# Which Breit terms survive in a closed subshell

## Premises and notation

We use atomic units ($\hbar=m_e=e=4\pi\varepsilon_0=1$). Energies are then in hartree, and the speed of light is $c=1/\alpha$, where $\alpha$ is the fine-structure constant. The bold $\boldsymbol\alpha$ denotes the Dirac matrices, with the Pauli matrices $\boldsymbol\sigma$ in their off-diagonal blocks, and $\beta=\mathrm{diag}(1,1,-1,-1)$. All orbitals are normalised bound states of one Hamiltonian,

$$h=-ic\,\boldsymbol\alpha\cdot\nabla+\beta c^2+V(r),\qquad h\psi_a=\varepsilon_a\psi_a ,$$

where $V$ is a real, local, spherical potential. The orbitals decay exponentially and satisfy $r^2\psi^\dagger\psi\to0$ at the origin. A *subshell* is a set of $2j+1$ orbitals that share their radial functions and their energy and differ in the projection $m$ of the angular momentum $j$. It is *closed* when all of them are occupied.

We treat the electron–electron interaction to first order. In Coulomb gauge the real part of one-photon exchange is $1/r_{12}+B$, with $r_{12}=|\mathbf r_1-\mathbf r_2|$ and the Breit operator $B=G+R$:

$$G=-\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2\,\frac{\cos kr_{12}}{r_{12}},\qquad R=(\boldsymbol\alpha_1\cdot\nabla_1)(\boldsymbol\alpha_2\cdot\nabla_2)f_k(r_{12}),\qquad f_k(r)=\frac{\cos kr-1}{k^2r}.\tag{1}$$

We call $G$ the magnetic or Gaunt term and $R$ the retardation term. The gradients in $R$ act on $f_k$ alone.

In the element $\langle ab|B|a'b'\rangle$, electron 1 goes from $a'$ to $a$ and electron 2 from $b'$ to $b$. We consider elements that conserve the total energy, and the photon wave number is $k=\alpha|\varepsilon_a-\varepsilon_{a'}|$. The Breit energy of a Slater determinant is

$$E_B=\frac12\sum_{a,b}\Big[\langle ab|B|ab\rangle-\langle ab|B|ba\rangle\Big].\tag{2}$$

The first element is the *direct* one and the second the *exchange* one. Both sums run over all occupied orbitals. The terms with $a=b$ cancel inside the bracket, and we keep them in the direct sum and in the exchange sum alike.

## Problem 1. Write the interaction in terms of currents

Define the transition density and the transition current (in units of $c$) by

$$\rho_{aa'}=\psi_a^\dagger\psi_{a'},\qquad \mathbf J_{aa'}=\psi_a^\dagger\boldsymbol\alpha\,\psi_{a'} .$$

Find the operator $R$ at $k=0$. Then express the elements of $G$ and $R$ through the currents.

> **Predict.** The function $f_k$ has $k^2$ in its denominator. Does $R$ diverge, vanish or stay finite as $k\to0$?

**Solution.** Expanding the cosine gives $f_0(r)=-r/2$. On a function of $\mathbf r_1-\mathbf r_2$ we have $\nabla_2=-\nabla_1$. With the unit vector $\mathbf u=(\mathbf r_1-\mathbf r_2)/r_{12}$, the second derivatives of $r_{12}$ with respect to the components of $\mathbf r_1$ are $(\delta_{pq}-u_pu_q)/r_{12}$. Hence

$$R\big|_{k=0}=\frac{\boldsymbol\alpha_1\cdot\boldsymbol\alpha_2-(\boldsymbol\alpha_1\cdot\mathbf u)(\boldsymbol\alpha_2\cdot\mathbf u)}{2r_{12}} .$$

The operator stays finite and is not zero. If one of its elements vanishes at $k=0$, the reason has to lie in the orbitals.

In a matrix element each $\boldsymbol\alpha$ stands between two orbitals of the same electron and so becomes a current:

$$\langle ab|G|a'b'\rangle=-\iint \mathbf J_{aa'}(\mathbf r_1)\cdot\mathbf J_{bb'}(\mathbf r_2)\,\frac{\cos kr_{12}}{r_{12}}\,d^3r_1\,d^3r_2 .\tag{3}$$

In $R$ each current is multiplied into a gradient of $f_k$. Integrate by parts once in $\mathbf r_1$ and once in $\mathbf r_2$. The surface terms vanish at infinity and at the origin by the premises on the orbitals, and the two minus signs cancel:

$$\langle ab|R|a'b'\rangle=\iint \big[\nabla_1\cdot\mathbf J_{aa'}(\mathbf r_1)\big]\big[\nabla_2\cdot\mathbf J_{bb'}(\mathbf r_2)\big]\,f_k(r_{12})\,d^3r_1\,d^3r_2 .\tag{4}$$

The Gaunt term couples two currents, and the retardation term couples their divergences.

## Problem 2. Find the divergence of a transition current

Use the Dirac equation to express $\nabla\cdot\mathbf J_{aa'}$ through $\rho_{aa'}$.

> **Predict.** With the time factors $e^{-i\varepsilon t}$ restored, $\rho_{aa'}$ oscillates at the frequency $\varepsilon_{a'}-\varepsilon_a$. What does charge conservation suggest when this frequency is zero?

**Solution.** Multiply the equation for $\psi_{a'}$ from the left by $\psi_a^\dagger$, and the adjoint equation for $\psi_a$ from the right by $\psi_{a'}$:

$$-ic\,\psi_a^\dagger\boldsymbol\alpha\cdot\nabla\psi_{a'}+\psi_a^\dagger(\beta c^2+V)\psi_{a'}=\varepsilon_{a'}\,\rho_{aa'},$$

$$+ic\,(\nabla\psi_a^\dagger)\cdot\boldsymbol\alpha\,\psi_{a'}+\psi_a^\dagger(\beta c^2+V)\psi_{a'}=\varepsilon_a\,\rho_{aa'} .$$

Subtract the second line from the first. The mass terms cancel. The potential terms cancel point by point, because $V$ is the same real multiplicative function for both orbitals. The derivative terms combine into $-ic\,\nabla\cdot\mathbf J_{aa'}$, so that

$$\nabla\cdot\mathbf J_{aa'}=i\alpha\,(\varepsilon_{a'}-\varepsilon_a)\,\rho_{aa'} .\tag{5}$$

This is the continuity equation for the transition density. The current between two orbitals of equal energy has no divergence, whether or not the current itself is zero.

## Problem 3. Decide which retardation elements vanish

Combine the first two results. Treat the direct elements, the exchange elements and the elements inside one subshell.

**Solution.** Inserting (5) twice into (4) gives a factor $i^2=-1$:

$$\langle ab|R|a'b'\rangle=-\alpha^2(\varepsilon_{a'}-\varepsilon_a)(\varepsilon_{b'}-\varepsilon_b)\iint\rho_{aa'}(\mathbf r_1)\,\rho_{bb'}(\mathbf r_2)\,f_k(r_{12})\,d^3r_1\,d^3r_2 .\tag{6}$$

> **Predict.** The prefactor is quadratic in the energy transfer, and so is the $k^2$ in the denominator of $f_k$. Can the two compensate and leave a finite element at equal energies?

They cannot. The inequality $1-\cos x\le x^2/2$ gives $|f_k(r)|\le r/2$ for every $k$. For exponentially decaying orbitals the integral in (6) is therefore bounded independently of $k$, and the element vanishes with its prefactor. Three consequences follow.

1. In a direct element $a'=a$ and $b'=b$, so $\langle ab|R|ab\rangle=0$ for every pair of orbitals.
2. In an exchange element $a'=b$ and $b'=a$. The two energy differences are opposite, so the prefactor is $+\alpha^2(\varepsilon_a-\varepsilon_b)^2$. The element vanishes when $\varepsilon_a=\varepsilon_b$.
3. Inside one subshell all energies are equal, so every element of $R$ vanishes and $k=0$. Among the electrons of one subshell, open or closed, the first-order Breit energy equals the Gaunt energy.

## Problem 4. Test a pair of unequal energies

Take $V=-Z/r$, where $Z$ is the nuclear charge number. Let $a$ be a $1s$ orbital and $b$ the $2s$ orbital with the same $m$. Compute $\langle ab|R|ba\rangle$ to leading order in $Z\alpha$.

> **Predict.** The orbitals are orthogonal, so $\rho_{ab}$ integrates to zero. Is that enough to remove the element?

**Solution.** The prefactor in (6) already contains $\alpha^2$, so at leading order we insert the Schrödinger energies and orbitals. The energy difference is $3Z^2/8$. Lengths scale as $1/Z$, so $kr_{12}$ is of order $Z\alpha$ and $f_k$ becomes $-r_{12}/2$. The radial functions $2Z^{3/2}e^{-Zr}$ and $Z^{3/2}(1-Zr/2)e^{-Zr/2}/\sqrt2$ give, with $s=Zr$,

$$4\pi r^2\rho_{ab}\,dr=p(s)\,ds,\qquad p(s)=\sqrt2\,s^2\Big(1-\frac s2\Big)e^{-3s/2}.$$

Write $r_<$ and $r_>$ for the smaller and the larger of $r_1$ and $r_2$. The average of $r_{12}$ over directions is $r_>+r_<^2/(3r_>)$. The two orderings of the radii contribute equally, and integrating the polynomials times exponentials gives

$$\iint\rho_{ab}\,\rho_{ba}\,r_{12}\,d^3r_1\,d^3r_2=\frac2Z\int_0^\infty\! ds_1\,p(s_1)\int_0^{s_1}\! ds_2\,p(s_2)\Big(s_1+\frac{s_2^2}{3s_1}\Big)=-\frac{7\cdot2^7}{3^9\,Z}.$$

Multiplying by $-\tfrac12\alpha^2(3Z^2/8)^2$ yields

$$\langle ab|R|ba\rangle=\frac{7}{3^7}\,Z^3\alpha^2 .\tag{7}$$

Orthogonality does not remove the element. The condition of equal energies in Problem 3 cannot be dropped.

## Problem 5. Show that a closed subshell carries no current

Write the orbitals of a subshell as

$$\psi_m=\frac1r\begin{pmatrix}P(r)\,\Omega_m(\mathbf n)\\ -iQ(r)\,(\boldsymbol\sigma\cdot\mathbf n)\,\Omega_m(\mathbf n)\end{pmatrix},\qquad \mathbf n=\frac{\mathbf r}{r}.$$

Here $P$ and $Q$ are real, $\int_0^\infty(P^2+Q^2)\,dr=1$, and the $\Omega_m$ are the orthonormal two-component spin spherical harmonics of the subshell. Find $\mathbf J_{mm'}$, sum the diagonal currents, and draw the consequence for the direct Gaunt energy.

**Solution.** The matrix $\boldsymbol\alpha$ couples the upper to the lower component. The two cross terms form a commutator, and the Pauli algebra gives $[\boldsymbol\sigma,\boldsymbol\sigma\cdot\mathbf n]=2i\,\mathbf n\times\boldsymbol\sigma$. Thus

$$\mathbf J_{mm'}=-i\,\frac{PQ}{r^2}\,\Omega_m^\dagger[\boldsymbol\sigma,\boldsymbol\sigma\cdot\mathbf n]\,\Omega_{m'}=\frac{2PQ}{r^2}\;\mathbf n\times\big(\Omega_m^\dagger\boldsymbol\sigma\,\Omega_{m'}\big).\tag{8}$$

> **Predict.** The total current contains the vector field $\mathbf S(\mathbf n)=\sum_m\Omega_m^\dagger\boldsymbol\sigma\,\Omega_m$. Can this field have a component perpendicular to $\mathbf n$?

A rotation mixes the $2j+1$ spinors by a unitary matrix, so it carries the field $\mathbf S$ into itself. A rotation about the axis $\mathbf n$ leaves the point $\mathbf n$ in place and must therefore leave the vector $\mathbf S(\mathbf n)$ unchanged. This excludes a perpendicular component. The cross product in (8) removes any parallel component, and so

$$\sum_m\mathbf J_{mm}(\mathbf r)=0\quad\text{at every point } \mathbf r\ne0.$$

All direct elements have $k=0$ and hence the same kernel in (3). The sum over the orbitals $b$ of a closed subshell can be taken inside the integral:

$$\sum_b\langle ab|G|ab\rangle=-\iint\frac{\mathbf J_{aa}(\mathbf r_1)\cdot\sum_b\mathbf J_{bb}(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2=0 .$$

This holds for any orbital $a$. The direct retardation elements vanish by Problem 3, so **only exchange survives in the Breit interaction with a closed subshell**. An electron in an orbital $a$ outside the subshell has the interaction energy $-\sum_b\langle ab|B|ba\rangle$ with it. Inside the subshell the exchange elements of $R$ vanish as well, and (2) reduces to

$$E_B=-\frac12\sum_{a,b}\langle ab|G|ba\rangle .\tag{9}$$

## Problem 6. Reduce the energy of $1s^2$ to a radial integral

For $1s$ orbitals $\Omega_m=\chi_m/\sqrt{4\pi}$, where $\chi_m$ is a constant spinor, up or down along $z$. Find all the Gaunt elements and the Breit energy of the closed subshell.

**Solution.** With $\boldsymbol\sigma_{mm'}=\chi_m^\dagger\boldsymbol\sigma\chi_{m'}$, equation (8) becomes

$$\mathbf J_{mm'}=\frac{PQ}{2\pi r^2}\;\mathbf n\times\boldsymbol\sigma_{mm'} .$$

This current is linear in $\mathbf n$, so it selects the dipole term of the Legendre expansion of $1/r_{12}$. For constant vectors $\mathbf v$ and $\mathbf v'$ the two integrals over directions are

$$\int\frac{\mathbf n_2}{r_{12}}\,d^2n_2=\frac{4\pi}{3}\,\frac{r_<}{r_>^2}\,\mathbf n_1,\qquad \int(\mathbf n_1\times\mathbf v)\cdot(\mathbf n_1\times\mathbf v')\,d^2n_1=\frac{8\pi}{3}\,\mathbf v\cdot\mathbf v' .$$

The factors combine to $(4\pi/3)(8\pi/3)/(2\pi)^2=8/9$, and (3) gives

$$\langle ab|G|a'b'\rangle=-\frac89\,K\;\boldsymbol\sigma_{aa'}\cdot\boldsymbol\sigma_{bb'},\qquad K=\int_0^\infty\!\!\int_0^\infty P(r_1)Q(r_1)\,\frac{r_<}{r_>^2}\,P(r_2)Q(r_2)\,dr_1\,dr_2 .$$

> **Predict.** The direct Gaunt energy of the closed subshell is zero. Is the single element $\langle\uparrow\downarrow|G|\uparrow\downarrow\rangle$ zero too?

The spin vectors are $\boldsymbol\sigma_{\uparrow\uparrow}=-\boldsymbol\sigma_{\downarrow\downarrow}=(0,0,1)$, $\boldsymbol\sigma_{\uparrow\downarrow}=(1,-i,0)$ and $\boldsymbol\sigma_{\downarrow\uparrow}=(1,i,0)$. Their products, taken without complex conjugation, give this table.

| Orbitals $a,b$ | Direct element | Exchange element |
|---|---|---|
| $\uparrow\uparrow$ or $\downarrow\downarrow$, each | $-\frac{8}{9}\,K$ | $-\frac{8}{9}\,K$ |
| $\uparrow\downarrow$ or $\downarrow\uparrow$, each | $+\frac{8}{9}\,K$ | $-\frac{16}{9}\,K$ |
| Sum of all four | $0$ | $-\frac{16}{3}\,K$ |

The single direct element is $\frac{8}{9}\,K$, because each orbital carries a current. The zero belongs to the sum over the whole subshell, with the terms $a=b$ included. Equation (9) gives

$$E_B(1s^2)=\frac83\,K .\tag{10}$$

Counting the one pair of distinct orbitals, direct minus exchange, gives the same total: $\left(\frac{8}{9}+\frac{16}{9}\right)K=\frac{8}{3}\,K$.

## Problem 7. Evaluate the integral for a point nucleus

For $V=-Z/r$ with $Z\alpha<1$, put $\gamma=\sqrt{1-(Z\alpha)^2}$. The Dirac ground state has $\varepsilon=\gamma c^2$ and

$$P=\sqrt{\frac{1+\gamma}{2}\,w},\qquad Q=-\sqrt{\frac{1-\gamma}{2}\,w},\qquad w(r)=\frac{(2Z)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2Zr}.$$

Find $E_B(1s^2)$ and its leading term for small $Z\alpha$.

> **Predict.** Each current contains one small component $Q$, and the kernel of $K$ is an inverse length. Which powers of $Z$ and $\alpha$ result?

**Solution.** Since $1-\gamma^2=(Z\alpha)^2$, we have $PQ=-\tfrac12Z\alpha\,w$. Define

$$M_\ell=\int_0^\infty\!\!\int_0^\infty w(r_1)\,\frac{r_<^{\ell}}{r_>^{\ell+1}}\,w(r_2)\,dr_1\,dr_2 ,$$

so that $K=\tfrac14(Z\alpha)^2M_1$. Substitute $x=2Zr_>$ and $t=r_</r_>$, with a factor 2 for the two orderings of the radii. The integral over $x$ is

$$\int_0^\infty x^{4\gamma}e^{-(1+t)x}\,dx=\frac{\Gamma(4\gamma+1)}{(1+t)^{4\gamma+1}},$$

which leaves

$$M_\ell=\frac{4Z\,\Gamma(4\gamma+1)}{\Gamma(2\gamma+1)^2}\int_0^1\frac{t^{2\gamma+\ell}}{(1+t)^{4\gamma+1}}\,dt .\tag{11}$$

Equation (10) now reads

$$E_B(1s^2)=\frac23\,(Z\alpha)^2M_1 .\tag{12}$$

The integrand in (11) is positive, so the Breit interaction raises the level.

For $Z\alpha\to0$ we have $\gamma\to1$, and the prefactor in (11) becomes $24Z$. The substitution $y=t/(1+t)$ turns the integral for $\ell=1$ into $\int_0^{1/2}y^3\,dy=1/64$. Hence $M_1\to3Z/8$, and the leading term is

$$E_B^{(0)}=\frac{Z^3\alpha^2}{4}.\tag{13}$$

The two currents supply $(Z\alpha)^2$, and the inverse length supplies the third power of $Z$.

## Problem 8. Apply the result to Fe²⁴⁺

Model the ground state of two-electron iron as $1s^2$ in the field of a fixed point nucleus with $Z$ = 26, keeping the electron–electron interaction to first order. Find the four parts of the Breit energy: direct and exchange, Gaunt and retardation. Compare the total with the Coulomb repulsion, and find its effect on the ionisation energy.

> **Predict.** How many of the four parts need an integral? Does their sum lie above or below the leading term (13)?

**Solution.** One part needs an integral. The direct retardation part vanishes because diagonal currents have no divergence. The exchange retardation part vanishes because the two orbitals have the same energy. The direct Gaunt part vanishes because the subshell is closed.

For the remaining part, $Z\alpha$ = 0.1897 and $\gamma$ = 0.98184. Equation (11) gives $M_1$ = 9.856 in atomic units. With one hartree equal to 27.2114 eV, this makes $K$ = 2.414 eV.

| Part of the sum (2) | Formula | Value in eV |
|---|---|---|
| Direct retardation | $0$ | 0 |
| Exchange retardation | $0$ | 0 |
| Direct Gaunt | $0$ | 0 |
| Exchange Gaunt | $\frac{8}{3}\,K$ | 6.436 |

The leading term (13) is 6.367 eV. The value with Dirac orbitals lies above it by 1.1 %.

The Breit energy of $1s^2$ meets its leading term at small $Z$ and rises ever more steeply above it as the nuclear charge grows. The plot shows the ratio of (12) to $E_B^{(0)}=Z^3\alpha^2/4$ for a fixed point nucleus, to first order in the electron–electron interaction. Iron, marked at $Z$ = 26, lies where the leading term is still a close approximation.

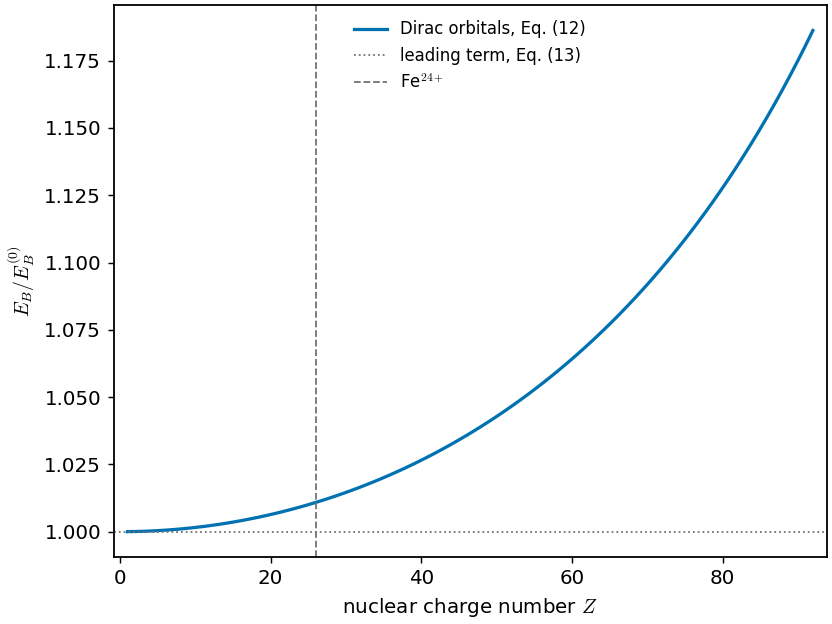

For the Coulomb repulsion, $(\boldsymbol\sigma\cdot\mathbf n)^2=1$ gives $\rho_{mm'}=\delta_{mm'}\,w/(4\pi r^2)$. The Coulomb exchange element between the two distinct orbitals is therefore zero. The spherical densities select the monopole term $1/r_>$ of $1/r_{12}$, so the repulsion is $E_C=M_0$. For $\gamma\to1$, equation (11) gives

$$M_0\to24Z\int_0^{1/2}y^2(1-y)\,dy=\frac{5Z}{8},$$

and the leading ratio $E_B/E_C$ is $\tfrac25(Z\alpha)^2$, or 1.44 %. With the Dirac orbitals, $E_C$ = 448.2 eV and the ratio is 1.44 %.

Ionisation leaves one $1s$ electron, which has no pair energy. The ionisation energy of the model is thus

$$E_{\rm ion}=(1-\gamma)c^2-E_C-E_B .$$

The one-electron binding energy $(1-\gamma)c^2$ is 9281.7 eV, which gives $E_{\rm ion}$ = 8827.1 eV. In this model of Fe²⁴⁺ the Breit energy equals the Gaunt energy, and it lowers the ionisation energy by 6.44 eV.